\section*{Question}

\textbf{What does a broken-symmetry DFT solution for Cr$_2$ predict, if not the spin density?}

I want to describe a singlet state of Cr$_2$ with a local spin-density approximation (LSDA) or a generalised gradient approximation (GGA). Suppose the lowest Kohn--Sham solution with equal numbers of up and down electrons has a surplus of up spin on one atom and of down spin on the other. A singlet has no spin density anywhere, so this looks like a wrong answer. Perdew, Savin and Burke say that such a solution should be read as a prediction of the density and the on-top pair density. How does a pair density get into a theory of one-electron densities? Can this be derived in more than one way, and what has to be assumed?

\section*{Answer}

For the determinant of your calculation, once the density is given, the magnitude of the spin density and the on-top pair density carry the same information. The exchange--correlation energy can be written with either. This follows from determinant algebra and, independently, from a probability argument.

\subsection*{Conventions and statement}

Use Hartree atomic units, fixed nuclei and a spin-independent Hamiltonian for $N\ge2$ electrons. Write $x=(\mathbf r,\sigma)$, and let $\int dx$ include the spin sum. The density is $n=n_\uparrow+n_\downarrow$ and the spin density is $m=n_\uparrow-n_\downarrow$. The pair density of a normalised state,
\begin{equation}
P(\mathbf r,\mathbf r')=N(N-1)\sum_{\sigma\sigma'}\int|\Psi(x,x',x_3,\dots,x_N)|^2\,dx_3\cdots dx_N ,
\label{pair}
\end{equation}
integrates to $N(N-1)$. The on-top density is $P(\mathbf r)\equiv P(\mathbf r,\mathbf r)$. Wave functions are taken to be continuous and densities locally Lipschitz. Gradients then exist almost everywhere, and $\nabla m$ vanishes almost everywhere on the set $m=0$. Ratios are taken where $n>0$.

A determinant $\Phi$ is collinear if each orbital is purely up or purely down along one common axis. The calculation minimises, over such determinants,
\begin{equation}
\begin{aligned}
E[\Phi]&=\langle\Phi|\hat T|\Phi\rangle+\int vn\,d^3r+U[n]+E_{xc},\\
E_{xc}&=\int f(n_\uparrow,n_\downarrow,\nabla n_\uparrow,\nabla n_\downarrow)\,d^3r .
\end{aligned}
\label{energy}
\end{equation}
Here $\hat T$ is the kinetic energy, $v$ the nuclear potential and $U$ the Hartree energy. We require $f$ to be unchanged when the two spin labels are exchanged. The LSDA is the case without gradients.

The result to be derived is that, for a collinear determinant,
\begin{equation}
P=2n_\uparrow n_\downarrow,\qquad
|m|=n\sqrt{1-\frac{2P}{n^2}},\qquad
E_{xc}=\tilde E_{xc}[n,P].
\label{result}
\end{equation}
This matters because of spin symmetry. A singlet is invariant under spin rotations, and a rotation by $\pi$ about a transverse axis reverses $m$, so a singlet has $m=0$. The quantities $n$ and $P$ are summed over spin and are unchanged by spin rotations, so this argument does not force either to vanish.

\subsection*{Derivation 1: determinant algebra}

\textbf{The pair density.} Take orthonormal spin orbitals $\varphi_i(x)$, for now arbitrary two-component spinors, and expand the determinant over permutations $Q$:
\begin{equation}
\Phi=\frac1{\sqrt{N!}}\sum_Q\operatorname{sgn}Q\prod_{l=1}^N\varphi_{Q(l)}(x_l).
\end{equation}
Inserting this in \eqref{pair} gives a double sum over $Q$ and $Q'$. By orthonormality, the integrals over $x_3,\dots,x_N$ vanish unless $Q'(l)=Q(l)$ for every $l\ge3$. Two cases remain: $Q'=Q$, with a plus sign, and $Q'$ equal to $Q$ with its first two entries exchanged, with a minus sign.

Each ordered pair $(i,j)$ of different orbitals fills the first two places in $(N-2)!$ permutations. The prefactor is therefore $N(N-1)(N-2)!/N!=1$, and
\begin{equation}
P(\mathbf r,\mathbf r')=\sum_{\sigma\sigma'}\sum_{i,j}\Big[|\varphi_i(x)|^2|\varphi_j(x')|^2-\varphi_i(x)\varphi_i^*(x')\,\varphi_j(x')\varphi_j^*(x)\Big].
\end{equation}
The terms with $i=j$ have been included because they cancel inside the bracket. With the one-particle density matrix $\gamma(x,x')=\sum_i\varphi_i(x)\varphi_i^*(x')$ this reads
\begin{equation}
P(\mathbf r,\mathbf r')=n(\mathbf r)n(\mathbf r')-\sum_{\sigma\sigma'}|\gamma(x,x')|^2 .
\end{equation}

\textbf{Coincident points.} At $\mathbf r'=\mathbf r$, $\gamma$ is a Hermitian matrix in the two spin indices. In terms of the Pauli matrices it is $\rho=\tfrac{1}{2}(n\mathbb 1+\mathbf m\cdot\boldsymbol\sigma)$, which defines the vector spin density $\mathbf m$. The Pauli matrices are traceless and $(\mathbf m\cdot\boldsymbol\sigma)^2=|\mathbf m|^2\mathbb 1$, so $\operatorname{tr}\rho^2=\tfrac{1}{2}(n^2+|\mathbf m|^2)$. Hence
\begin{equation}
P=(\operatorname{tr}\rho)^2-\operatorname{tr}\rho^2=\tfrac{1}{2}\big(n^2-|\mathbf m|^2\big).
\label{vector}
\end{equation}
For a collinear determinant $\mathbf m=(0,0,m)$, and $n^2-m^2=4n_\uparrow n_\downarrow$. This gives the first two relations in \eqref{result}.

\textbf{The functional.} Write the integrand of \eqref{energy} as $g(n,m,\nabla n,\nabla m)$. Symmetry in the spin labels means that $g$ is unchanged when $m$ and $\nabla m$ are reversed together. Define
\begin{equation}
\mu=\sqrt{n^2-2P},\qquad \nabla\mu=\frac{n\nabla n-\nabla P}{\mu}\quad(\mu>0).
\end{equation}
Near a point with $m\ne0$ the sign of $m$ is constant. There $(\mu,\nabla\mu)$ equals either $(m,\nabla m)$ or $(-m,-\nabla m)$, and $g$ has the same value for both. On the set $m=0$ both pairs vanish almost everywhere. Therefore
\begin{equation}
E_{xc}=\int g(n,\mu,\nabla n,\nabla\mu)\,d^3r\equiv\tilde E_{xc}[n,P].
\end{equation}

\textbf{The minimisation.} Sort the collinear determinants by the pair $(n,P)$ that they produce. Let $T_s[n,P]$ be the infimum of $\langle\hat T\rangle$ within one class. All other terms of \eqref{energy} are constant in a class, so
\begin{equation}
\inf_\Phi E[\Phi]=\inf_{n,P}\Big\{T_s[n,P]+\int vn\,d^3r+U[n]+\tilde E_{xc}[n,P]\Big\},
\label{twostage}
\end{equation}
where the right side runs over the pairs that such determinants produce. A determinant that minimises the left side supplies a pair that minimises the right side. Your calculation is thus a variational calculation of $n$ and $P$.

\subsection*{Derivation 2: independent spin populations}

\textbf{The probability distribution.} This route uses no density matrix. Let $\Psi_\uparrow$ be a normalised antisymmetric function of $N_\uparrow$ positions, and $\Psi_\downarrow$ one of $N_\downarrow$ positions. Attach up spins to the first and down spins to the second, and let $\Psi$ be their normalised antisymmetrised product. By the Laplace expansion, a collinear determinant has this form.

The antisymmetrised product contains one term for each choice of the particle labels that carry up spin. Different choices have orthogonal spin functions, so their cross terms vanish in the spin sum. The remaining terms differ by a relabelling of the particles. Averages over positions can therefore be taken with the probability density
\begin{equation}
W=|\Psi_\uparrow(\mathbf r_1,\dots,\mathbf r_{N_\uparrow})|^2\,
|\Psi_\downarrow(\mathbf r'_1,\dots,\mathbf r'_{N_\downarrow})|^2 .
\label{product}
\end{equation}
The up electrons as a group are statistically independent of the down electrons.

\textbf{Counting pairs.} Definition \eqref{pair} counts ordered pairs of different electrons, the first at $\mathbf r$ and the second at $\mathbf r'$. There are four kinds of pair. For the two kinds with opposite spins, independence makes the average of the product equal to the product of the averages:
\begin{equation}
P_{\uparrow\downarrow}(\mathbf r,\mathbf r')=n_\uparrow(\mathbf r)n_\downarrow(\mathbf r'),\qquad
P_{\downarrow\uparrow}(\mathbf r,\mathbf r')=n_\downarrow(\mathbf r)n_\uparrow(\mathbf r').
\end{equation}
For two up electrons,
\begin{equation}
P_{\uparrow\uparrow}(\mathbf r,\mathbf r')=N_\uparrow(N_\uparrow-1)\int|\Psi_\uparrow(\mathbf r,\mathbf r',\mathbf r_3,\dots)|^2\,d^3r_3\cdots d^3r_{N_\uparrow},
\end{equation}
and this term is absent if $N_\uparrow<2$. An antisymmetric function vanishes when two of its arguments coincide, so $P_{\uparrow\uparrow}(\mathbf r,\mathbf r)=0$. The same holds for two down electrons. Adding the four kinds at $\mathbf r'=\mathbf r$ gives $P=2n_\uparrow n_\downarrow$.

\textbf{Recovering the spin populations.} We now know the sum $n$ and the product $P/2$ of the two spin populations. By Vieta's formulas they are the roots of $\xi^2-n\xi+P/2=0$:
\begin{equation}
n_\pm=\frac n2\left(1\pm\sqrt{1-\frac{2P}{n^2}}\right).
\label{roots}
\end{equation}
Thus $n_+$ is the larger of $n_\uparrow$ and $n_\downarrow$, $n_-$ is the smaller, and $|m|=n_+-n_-$ is the expression in \eqref{result}.

Divide space into three parts. Where up spin is in the majority, $(n_+,n_-)=(n_\uparrow,n_\downarrow)$, gradients included. Where down spin is in the majority, the labels are exchanged, which leaves $f$ unchanged. Where the populations are equal, their gradients and those of $n_\pm$ agree almost everywhere. Adding the three integrals gives
\begin{equation}
E_{xc}=\int f(n_+,n_-,\nabla n_+,\nabla n_-)\,d^3r=\tilde E_{xc}[n,P].
\end{equation}

\textbf{The self-consistent equations.} The two forms of the energy agree on every collinear determinant, so they have the same stationary determinants. The map from $(n_\uparrow,n_\downarrow)$ to $(n,P)$ has Jacobian $2(n_\uparrow-n_\downarrow)$ and is locally invertible where $m\ne0$. There, for smooth $f$, the variations $\delta n=\delta n_\uparrow+\delta n_\downarrow$ and $\delta P=2n_\downarrow\delta n_\uparrow+2n_\uparrow\delta n_\downarrow$ give the Kohn--Sham potentials
\begin{equation}
v_{xc,\uparrow}=\frac{\delta\tilde E_{xc}}{\delta n}+2n_\downarrow\frac{\delta\tilde E_{xc}}{\delta P},\qquad
v_{xc,\downarrow}=\frac{\delta\tilde E_{xc}}{\delta n}+2n_\uparrow\frac{\delta\tilde E_{xc}}{\delta P}.
\end{equation}
Their difference is $-2(n_\uparrow-n_\downarrow)\,\delta\tilde E_{xc}/\delta P$. The spin splitting that sustains the broken-symmetry solution is the response of the energy to the on-top density.

\subsection*{What the solution predicts for a stretched bond}

\textbf{H$_2$.} Let $a=e^{-r_A}/\sqrt\pi$ and $b=e^{-r_B}/\sqrt\pi$ be $1s$ orbitals on nuclei a distance $R$ apart, with overlap $S=\int ab\,d^3r$. The determinant with an up electron in $a$ and a down electron in $b$ has
\begin{equation}
n=a^2+b^2,\qquad m=a^2-b^2,\qquad P=2a^2b^2\le\frac2{\pi^2}e^{-2R},
\end{equation}
where the bound follows from $r_A+r_B\ge R$. The covalent singlet has the spatial function $[a(\mathbf r_1)b(\mathbf r_2)+b(\mathbf r_1)a(\mathbf r_2)]/\sqrt{2(1+S^2)}$, for which
\begin{equation}
n=\frac{a^2+b^2+2Sab}{1+S^2},\qquad m=0,\qquad P=\frac{4a^2b^2}{1+S^2}.
\label{covalent}
\end{equation}
As $R\to\infty$, both $S$ and $ab$ tend to zero. The two states then share $n\to a^2+b^2$ and $P\to0$, while their spin densities stay different. A determinant with $m=0$ has $P=n^2/2$ at every $R$, so it cannot reach this limit.

\textbf{A model of Cr$_2$.} To see the minimisation select such a state, take two equivalent centres with $2k$ electrons in real orthonormal orbitals $a_j$ and $b_j$, $j=1,\dots,k$. Assume that all products $a_i(\mathbf r)b_j(\mathbf r)$ vanish. Bonding enters through an assumed one-electron matrix element $-t$ between $a_j$ and $b_j$, with $t>0$ the same for each $j$. Stretching the bond means $t\to0$. Use the trial orbitals
\begin{equation}
\varphi_{j\uparrow}=a_j\cos\theta+b_j\sin\theta,\qquad
\varphi_{j\downarrow}=a_j\sin\theta+b_j\cos\theta,\qquad 0\le\theta\le\frac\pi4 .
\end{equation}
The density $n=\sum_j(a_j^2+b_j^2)$ is independent of $\theta$, and so is $U$. On both centres
\begin{equation}
\zeta\equiv\frac{|m|}n=\cos2\theta,\qquad \frac{2P}{n^2}=\sin^{2}(2\theta)=1-\zeta^2 .
\end{equation}

Each of the $2k$ orbitals contributes a bonding energy $-t\sin2\theta$. For $f$ choose LSDA exchange, $f=-2^{1/3}C_x(n_\uparrow^{4/3}+n_\downarrow^{4/3})$ with $C_x=\tfrac{3}{4}(3/\pi)^{1/3}$. Inserting \eqref{roots} gives, up to a constant,
\begin{equation}
E=-2kt\sqrt{1-\zeta^2}-\frac K2\Big[(1+\zeta)^{4/3}+(1-\zeta)^{4/3}\Big],\qquad K=C_x\int n^{4/3}d^3r .
\end{equation}
Put $u=(1+\zeta)^{1/3}$, $w=(1-\zeta)^{1/3}$ and $\tau=\tfrac{9}{2}\,kt/K$. Using $u-w=2\zeta/(u^2+uw+w^2)$, the derivative is
\begin{equation}
\frac{dE}{d\zeta}=\frac{4K}9\,\frac{\zeta}{\sqrt{1-\zeta^2}}\,\big[\tau-h(\zeta)\big],\qquad
h=\frac{3\sqrt{uw}}{1+u/w+w/u}.
\end{equation}
As $\zeta$ rises from 0 to 1, the numerator of $h$ falls and its denominator grows, so $h$ falls monotonically from 1 to 0. For $\tau\ge1$ the minimum is therefore at $\zeta=0$. For $\tau<1$ it is at the single root of $h(\zeta)=\tau$, and the symmetry is broken. Since $(uw)^3=1-\zeta^2$, this root satisfies
\begin{equation}
\frac{2P}{n^2}=\frac{\tau^2}9\,(u^2+uw+w^2)^2\simeq\frac{2^{4/3}}9\,\tau^2\qquad(\tau\to0).
\end{equation}
The on-top density thus tends to zero for every $k$, including the H$_2$ case $k=1$.

The plot below shows $|m|/n$ and $2P/n^2$ at the energy minimum, which depend on $k$, $t$ and $K$ only through $\tau$. For $\tau\ge1$ there is no spin density and $P$ stays at $n^2/2$. As stretching the bond takes $\tau$ below 1, $|m|/n$ rises steeply and then levels off towards 1, while the on-top density falls to zero and approaches its quadratic small-$\tau$ form.

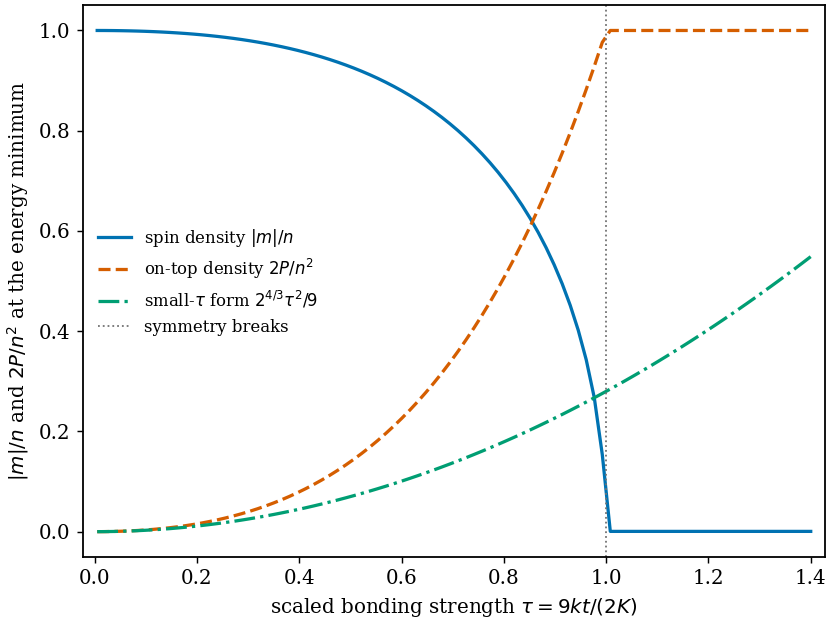

For a model Cr$_2$, assume $k$ = 6 orbitals per atom and $K$ = 50 eV. The symmetry then breaks below $t=\tfrac{2}{9}(K/k)$, which is 1.85 eV. For five assumed values of $t$ the model gives:

\begin{center}
\begin{tabular}{cccc}
$t$ (eV) & $\tau$ & $|m|/n$ & $2P/n^2$ \\
\hline
2.0 & 1.080 & 0 & 1.0000 \\
1.5 & 0.810 & 0.6891 & 0.5252 \\
1.0 & 0.540 & 0.9108 & 0.1705 \\
0.5 & 0.270 & 0.9844 & 0.0310 \\
0.1 & 0.054 & 0.9995 & 0.0009 \\
\end{tabular}
\end{center}

At $t=0$ the determinant is $|s,s\rangle_A|s,-s\rangle_B$, with spin $s=k/2$ on each centre. Assume that the singlet to be described is built from the same two atomic multiplets:
\begin{equation}
|0\rangle=\frac{1}{\sqrt{k+1}}\sum_{M=-s}^{s}(-1)^{s-M}\,|s,M\rangle_A\,|s,-M\rangle_B .
\end{equation}
Its squared overlap with the determinant is $1/(k+1)$. In every term each orbital holds one electron, so the singlet has the same $n$ as the determinant.

A centre of maximal spin has a symmetric spin function and hence an antisymmetric spatial function, so two of its electrons have zero amplitude to coincide. Electrons on different centres cannot coincide because $a_ib_j=0$. The singlet therefore has $P=0$. In this limit the broken-symmetry determinant gives the singlet's $n$ and $P$, although it has $|m|=n$ where the singlet has $m=0$.

\subsection*{What each route assumes}

\textbf{Derivation 1} assumes a single determinant of orthonormal orbitals. Collinearity is not needed up to \eqref{vector}, so the on-top density fixes $|\mathbf m|$ for a noncollinear determinant too. Collinearity enters in the gradient step, where the direction of $\mathbf m$ has to be locally constant.

\textbf{Derivation 2} assumes a common spin axis, fixed $N_\uparrow$ and $N_\downarrow$, antisymmetry within each spin group, and the factorisation \eqref{product}. It does not need $\Psi_\uparrow$ or $\Psi_\downarrow$ to be a determinant, so $P=2n_\uparrow n_\downarrow$ survives any correlation among electrons of equal spin. A collinear determinant meets the premises of both routes.

\textbf{Both routes} use the stated regularity of the densities, an integrand $f$ symmetric in the spin labels, and the absence of a field that couples to $m$. The first two premises remove the sign of $m$ from $E_{xc}$, and that sign is the information which $n$ and $P$ do not contain.

Neither route extends \eqref{result} to arbitrary states. The stretched singlet \eqref{covalent} has $m=0$, although $\sqrt{n^2-2P}$ tends to $n$. Both routes also imply $0\le P\le n^2/2$, which restricts what a determinant can represent. For example, with $ab=0$ the ionic singlet $[a(\mathbf r_1)a(\mathbf r_2)+b(\mathbf r_1)b(\mathbf r_2)]/\sqrt2$ has $n=a^2+b^2$ and $P=n^2$, outside this range.

\textbf{The reinterpretation} is stated here for an exchange-only $f$, as in the model. It adds one premise: the minimising pair $(n,P)$ in \eqref{twostage} is taken as the approximation to the density and on-top density of the physical state. In the two-centre model at $t=0$, the minimising pair coincides with that of the assumed singlet. Whether or not $f$ includes correlation, $P=2n_\uparrow n_\downarrow$ in \eqref{twostage} is the on-top density of the non-interacting determinant, and $m$ is the auxiliary variable through which that determinant lowers $P$ below $n^2/2$.